The bond-midpoint peak of the kinetic correlation potential

When a two-electron Heitler–London bond is stretched, the kinetic part of its correlation potential keeps a peak between the atoms, at the point where the two atomic orbitals are equal. For orbitals that decay at the rates k_A and k_B, the height of the peak tends to (k_A + k_B)²/8, which does not contain the bond length R. For equal atoms the peak sits at the bond midpoint, and its limiting height is the atomic ionization energy. We derive the peak at finite overlap, take the limit of large R, and recover the same peak by inverting the Kohn–Sham equation.

1. Premises and conventions

We use Hartree atomic units, with lengths in bohr and energies in hartree. Nuclei A and B are fixed on the x axis at x = −R/2 and x = +R/2. The electron positions are r and r′, and r_A and r_B are the distances of r from the nuclei. The operator ∇ acts on r, and formulas with derivatives are meant away from the nuclei. A function written without an argument is taken at r.

P1. Two electrons form a spin singlet. The spatial wave function Ψ(r, r′) is real, symmetric and normalized to 1, and it is regular enough to be differentiated under an integral sign. Its density n(r) = 2∫Ψ² d³r′ is positive.

P2. From Section 3 on, Ψ has the Heitler–London form

    Ψ(r, r′) = [a(r)b(r′) + b(r)a(r′)]/√(2(1 + S²)),    (1)

where a and b are distinct, positive, normalized orbitals on A and B. Their overlap S = ∫ab d³r lies between 0 and 1 by the Cauchy–Schwarz inequality.

P3. From Section 4 on, the orbitals are exponentials,

    a = √(k_A³/π) exp(−k_A r_A),   b = √(k_B³/π) exp(−k_B r_B),    (2)

with the atoms labelled so that k_A ≤ k_B. We abbreviate K = k_A + k_B.

The radial Laplacian gives ∇²a = (k_A² − 2k_A/r_A)a, and likewise for b. Hence

    ∇²a = 2(v_A + I_A)a,   ∇²b = 2(v_B + I_B)b,    (3)

with v_A = −k_A/r_A, I_A = k_A²/2 and the corresponding definitions for B. Each orbital is thus the ground state of its own model atom, with ionization energy I and decay rate k = √(2I). The results for the peak are statements about the wave function (1).

2. What the kinetic correlation potential is

The Kohn–Sham system of a two-electron singlet has one doubly occupied orbital φ, fixed by the density. Dividing Ψ by this orbital defines the conditional amplitude Φ:

    φ(r) = √(n(r)/2),   Φ(r′|r) = Ψ(r, r′)/φ(r).    (4)

By the definition of n, ∫Φ² d³r′ = 1 for every r. So Φ² is the probability density of the second electron when the first is at r. The kinetic potential measures how fast Φ changes as the first electron moves:

    v_kin(r) = ½∫|∇Φ|² d³r′.    (5)

Differentiating the normalization of Φ once, and then a second time, gives

    ∫Φ∇Φ d³r′ = 0,   ∫Φ∇²Φ d³r′ = −2v_kin.    (6)

To locate v_kin in the Kohn–Sham potential, let Ψ for the moment be the ground state, of energy E, of the Hamiltonian h(r) + h(r′) + 1/|r − r′|. Here h = −½∇² + v, and v is the external potential. Insert Ψ = φΦ in the Schrödinger equation, multiply by Φ and integrate over r′. In

    ∇²(φΦ) = Φ∇²φ + 2∇φ·∇Φ + φ∇²Φ

the middle term drops out by the first relation in (6), and the last term yields v_kin by the second. Subtract E⁺φ from both sides, where E⁺ is the lowest eigenvalue of h. The result is

    −½∇²φ + (v + v_cond + v_resp + v_kin)φ = (E − E⁺)φ,    (7)

with

    v_cond(r) = ∫Φ²/|r − r′| d³r′,
    v_resp(r) = ∫Φ[h(r′) − E⁺]Φ d³r′.

A positive, normalizable eigenfunction of a one-electron Hamiltonian is its ground state. The bracket in (7) is therefore the Kohn–Sham potential v_s, with orbital energy ε = E − E⁺, and v_kin is one of its additive parts.

The kinetic correlation potential v_c,kin is defined as the kinetic potential of Ψ minus that of the Kohn–Sham wave function φ(r)φ(r′). The conditional amplitude of the latter is φ(r′), which does not depend on r, so its kinetic potential vanishes. For any Ψ that obeys P1, then, v_c,kin = v_kin.

The same factorization splits the kinetic energy. By symmetry the two electrons contribute equally, so T = ∫∫|∇Ψ|² d³r d³r′. On inserting Ψ = φΦ, the cross term vanishes by (6), and the term ∫|∇φ|² d³r is the Kohn–Sham kinetic energy T_s. What remains is the kinetic correlation energy

    T_c = T − T_s = ∫n v_c,kin d³r.    (8)

3. Evaluation for the Heitler–London state

Square (1) and integrate over r′, using the normalization of a and b. With (4) this gives

    n = D/(1 + S²),   D = a² + b² + 2Sab,
    Φ(r′|r) = [a(r)b(r′) + b(r)a(r′)]/√D.    (9)

For every r, the amplitude Φ is a unit vector in the plane spanned by a(r′) and b(r′). An orthonormal basis of that plane is

    g₊ = (a + b)/√(2(1 + S)),   g₋ = (a − b)/√(2(1 − S)).

The numerator of Φ equals p(r)g₊(r′) + q(r)g₋(r′), where

    p = √((1 + S)/2) (a + b),   q = √((1 − S)/2) (b − a),    (10)

as multiplying out confirms. Since p² + q² = D, we can introduce an angle θ(r) through p = √D cos θ and q = √D sin θ. Then

    Φ = cos θ g₊(r′) + sin θ g₋(r′),
    ∇Φ = [−sin θ g₊(r′) + cos θ g₋(r′)] ∇θ.

The square bracket is normalized in r′, so (5) reduces to

    v_c,kin = ½|∇θ|².    (11)

From tan θ = q/p we have ∇θ = (p∇q − q∇p)/D. By (10), the numerator is

    ½√(1 − S²) [(a + b)(∇b − ∇a) − (b − a)(∇a + ∇b)] = √(1 − S²) (a∇b − b∇a).

Therefore

    v_c,kin = (1 − S²)|a∇b − b∇a|²/[2(a² + b² + 2Sab)²].    (12)

This expression depends on the local values of the orbitals through their ratio. Put u = ln(b/a). Then a∇b − b∇a = ab∇u and a² + b² = 2ab cosh u, so

    v_c,kin = (1 − S²)|∇u|²/[8(cosh u + S)²].    (13)

Setting S = 0 in the coefficients gives the form for a stretched bond,

    v⁰ = |a∇b − b∇a|²/[2(a² + b²)²] = |∇u|²/(8 cosh²u).    (14)

Expression (13) is v⁰ multiplied by (1 − S²)/(1 + S/cosh u)². Because cosh u ≥ 1, this factor lies between (1 − S)/(1 + S) and 1. The relative difference between v_c,kin and v⁰ thus goes to zero with S, uniformly in space.

Equation (9) also shows what produces the potential. For u → −∞ the first electron is where a dominates, and Φ tends to b(r′). For u → +∞, Φ tends to a(r′). The second electron changes atoms as the first crosses the region around u = 0, and by (5) this change of Φ makes v_c,kin positive there.

4. Position and height of the peak

For the orbitals (2),

    u = (3/2) ln(k_B/k_A) + k_A r_A − k_B r_B.    (15)

The gradients of r_A and r_B are unit vectors pointing away from the two nuclei. If γ is the angle between them,

    |∇u|² = k_A² + k_B² − 2k_A k_B cos γ ≤ K².    (16)

Equality holds where γ = π, that is, on the segment between the nuclei. On this segment r_A = R/2 + x and r_B = R/2 − x, so u is linear in x:

    u = K(x − x₀),   x₀ = [(k_B − k_A)R − 3 ln(k_B/k_A)]/[2(k_A + k_B)].    (17)

The point x₀, where a = b, satisfies x₀ < R/2 because k_B ≥ k_A. It satisfies x₀ > −R/2 under one more premise, which we adopt from here on.

P4. The bond is long enough that R > 3 ln(k_B/k_A)/(2k_B).

Inserting (17) in (13) gives the profile between the nuclei,

    v_c,kin(x) = (1 − S²)K²/(8[cosh(K(x − x₀)) + S]²).    (18)

At x₀ on the axis, the numerator of (13) takes its largest possible value by (16), and the denominator takes its smallest because u = 0. This point is therefore the maximum of v_c,kin over all space, with height

    v_max = (K²/8)(1 − S)/(1 + S).    (19)

The bond length enters the height through S and in no other way.

5. The limit of large R

To find S, use the spheroidal coordinates λ = (r_A + r_B)/R, from 1 to ∞, and μ = (r_A − r_B)/R, from −1 to 1. After integration over the azimuth, the volume element is (πR³/4)(λ² − μ²) dλ dμ, so

    S = (k_A k_B)^(3/2) (R³/4) ∫∫(λ² − μ²) exp[−KRλ/2 + (k_B − k_A)Rμ/2] dλ dμ.

The double integral splits into products of single integrals of a power times an exponential, which are done by parts. For unequal rates, with Δ = k_B² − k_A²,

    S = [8(k_A k_B)^(3/2)/(RΔ³)] × [(k_B RΔ − 4k_A k_B) exp(−k_A R) + (k_A RΔ + 4k_A k_B) exp(−k_B R)].    (20)

For equal rates k,

    S = (1 + kR + k²R²/3) exp(−kR).    (21)

In both cases S tends to zero as R grows. At fixed x − x₀, the profile (18) and the height (19) become

    v_c,kin → (K²/8)/cosh²(K(x − x₀)),
    v_max → (k_A + k_B)²/8 = (√I_A + √I_B)²/4.    (22)

The limiting profile falls to half its height where cosh²(K(x − x₀)) = 2. Its full width at half maximum is therefore 2 ln(1 + √2)/K. Neither the limiting height nor this width depends on R.

For a homonuclear bond, K = 2k, x₀ = 0 and K²/8 = k²/2 = I, so

    v_c,kin → I/cosh²(2kx),   k = √(2I).    (23)

For unequal atoms the peak leaves the midpoint. By (17), its distances from A and B approach the ratio k_B : k_A, so at large R it is nearer the atom with the larger ionization energy.

The peak survives although the energy associated with it vanishes. Combining (9) and (13), with D = 2ab(cosh u + S), gives

    n v_c,kin = (1 − S²) ab |∇u|²/[4(1 + S²)(cosh u + S)] ≤ K²ab/4,

where we used (16) and cosh u ≥ 1. Integration according to (8) yields

    0 ≤ T_c ≤ K²S/4,    (24)

and so T_c tends to zero with the overlap.

The limiting profile in (22) also holds when the tails carry powers of the distance. For this paragraph, replace P3 by positive spherical orbitals, independent of R, that beyond some fixed radius are proportional to r_A^ν_A exp(−k_A r_A) and r_B^ν_B exp(−k_B r_B). The overlap of two fixed square-integrable functions tends to zero as they are pulled apart. At the axis point r_A = sR, with s fixed between 0 and 1, u/R tends to k_A s − k_B(1 − s), which changes sign at s = k_B/K. Thus u has a zero whose distances from both nuclei grow in proportion to R. Near that zero the gradient of u on the axis is

    du/dx = K − ν_A/r_A − ν_B/r_B,

which tends to K throughout any window of fixed width. Equation (13) then gives the profile in (22) again, with x₀ standing for this zero.

6. The same peak from inversion

We return to P3 and construct the Kohn–Sham potential of the density (9) directly. This step does not require (1) to be an eigenstate. Solving the Kohn–Sham equation for the potential gives v_s = ε + ∇²φ/(2φ), and φ is a constant multiple of ρ = √D.

Differentiating p = ρ cos θ and q = ρ sin θ twice, we find that the mixed terms cancel in the combination

    p∇²p + q∇²q = ρ∇²ρ − ρ²|∇θ|².

By (10), the same combination equals (a + Sb)∇²a + (b + Sa)∇²b. Equate the two forms, divide by 2ρ², and use (3) and (11):

    ∇²φ/(2φ) = w_A(v_A + I_A) + w_B(v_B + I_B) + v_c,kin.

The weights are

    w_B = (b² + Sab)/D = (exp(u) + S)/[2(cosh u + S)],   w_A = 1 − w_B.

We fix the additive constant of the potential by choosing ε = −I_A. Then

    v_s = w_A v_A + w_B v_B + w_B(I_B − I_A) + v_c,kin.    (25)

With this choice v_s vanishes at infinity. The atomic potentials do so by their form. If k_A < k_B, then u → −∞ far from the molecule, which sends w_B and v_c,kin to zero. If k_A = k_B, the third term is absent, and γ → 0 sends ∇u to zero by (16).

Equation (25) consists of the weighted atomic potentials, a step that raises the region of atom B by I_B − I_A, and the peak. Now let R grow at fixed x − x₀ on the axis, and write t = tanh(K(x − x₀)). The atomic potentials fall off as 1/R there, w_B tends to (1 + t)/2, and 1/cosh²(K(x − x₀)) = 1 − t². Completing the square in t gives

    v_s → (I_B − I_A)(1 + t)/2 + (K²/8)(1 − t²) = I_B − (K²/8)(t − t₀)²,    (26)

where t₀ = (k_B − k_A)/K. Step and peak together therefore form a barrier of height I_B. Its top, at t = t₀, lies a distance ln(k_B/k_A)/[2(k_A + k_B)] from x₀ toward B. For equal atoms the step vanishes, and the barrier is the peak (23).

7. Numerical illustration: a valence model of NaH

The model keeps two valence electrons in the state (1). Atom A stands for sodium, with its core replaced by the potential v_A and an assumed ionization energy I_A = 5 eV. This gives k_A = 0.6062 bohr⁻¹. Atom B is hydrogen, whose 1s orbital has k_B = 1 bohr⁻¹ and I_B = 13.61 eV. All the numbers below belong to this model.

By (22), the limiting height of the peak is 0.3225 hartree, or 8.775 eV, and the limiting full width at half maximum is 1.10 bohr. Premise P4 requires R > 0.751 bohr. For four bond lengths that meet it, equations (17), (19) and (20) give:

    R (bohr) | x₀ (bohr) | v_max (eV) | S
    6 | 0.268 | 6.911 | 0.119
    10 | 0.758 | 8.533 | 0.0140
    15 | 1.371 | 8.761 | 7.92 × 10⁻⁴
    20 | 1.984 | 8.775 | 4.14 × 10⁻⁵

In each row the peak is on the hydrogen side of the midpoint. As R increases, it moves farther from the midpoint and its height rises toward the limit.

The peak keeps nearly the same width as it shifts toward hydrogen. The curves show the profile (18) between the nuclei for the four bond lengths of the table, with k_A = 0.6062 bohr⁻¹ and k_B = 1 bohr⁻¹ held fixed and the midpoint at x = 0. At R = 6 bohr the overlap still holds the peak well below the limit K²/8 = 8.775 eV, whereas at 15 and 20 bohr the peaks have practically reached it and differ almost only in position.

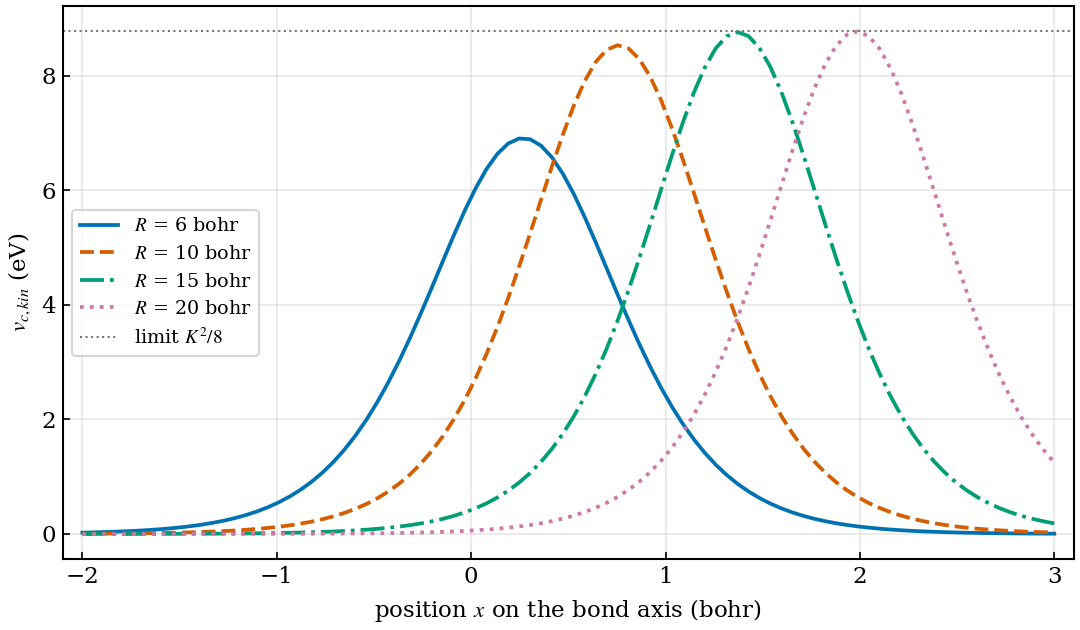

At R = 20 bohr, the peak is 11.98 bohr from the sodium centre and 8.02 bohr from the proton. Evaluating ε + ∇²φ/(2φ) there from the density (9) gives v_s = 10.692 eV. At this point w_A = w_B = ½, so the atomic potentials in (25) contribute -2.386 eV, and half the step contributes 4.303 eV. Subtracting these two terms from v_s leaves 8.775 eV, the peak height in the last row of the table. At the same bond length, (24) limits the kinetic correlation energy to at most 0.727 meV.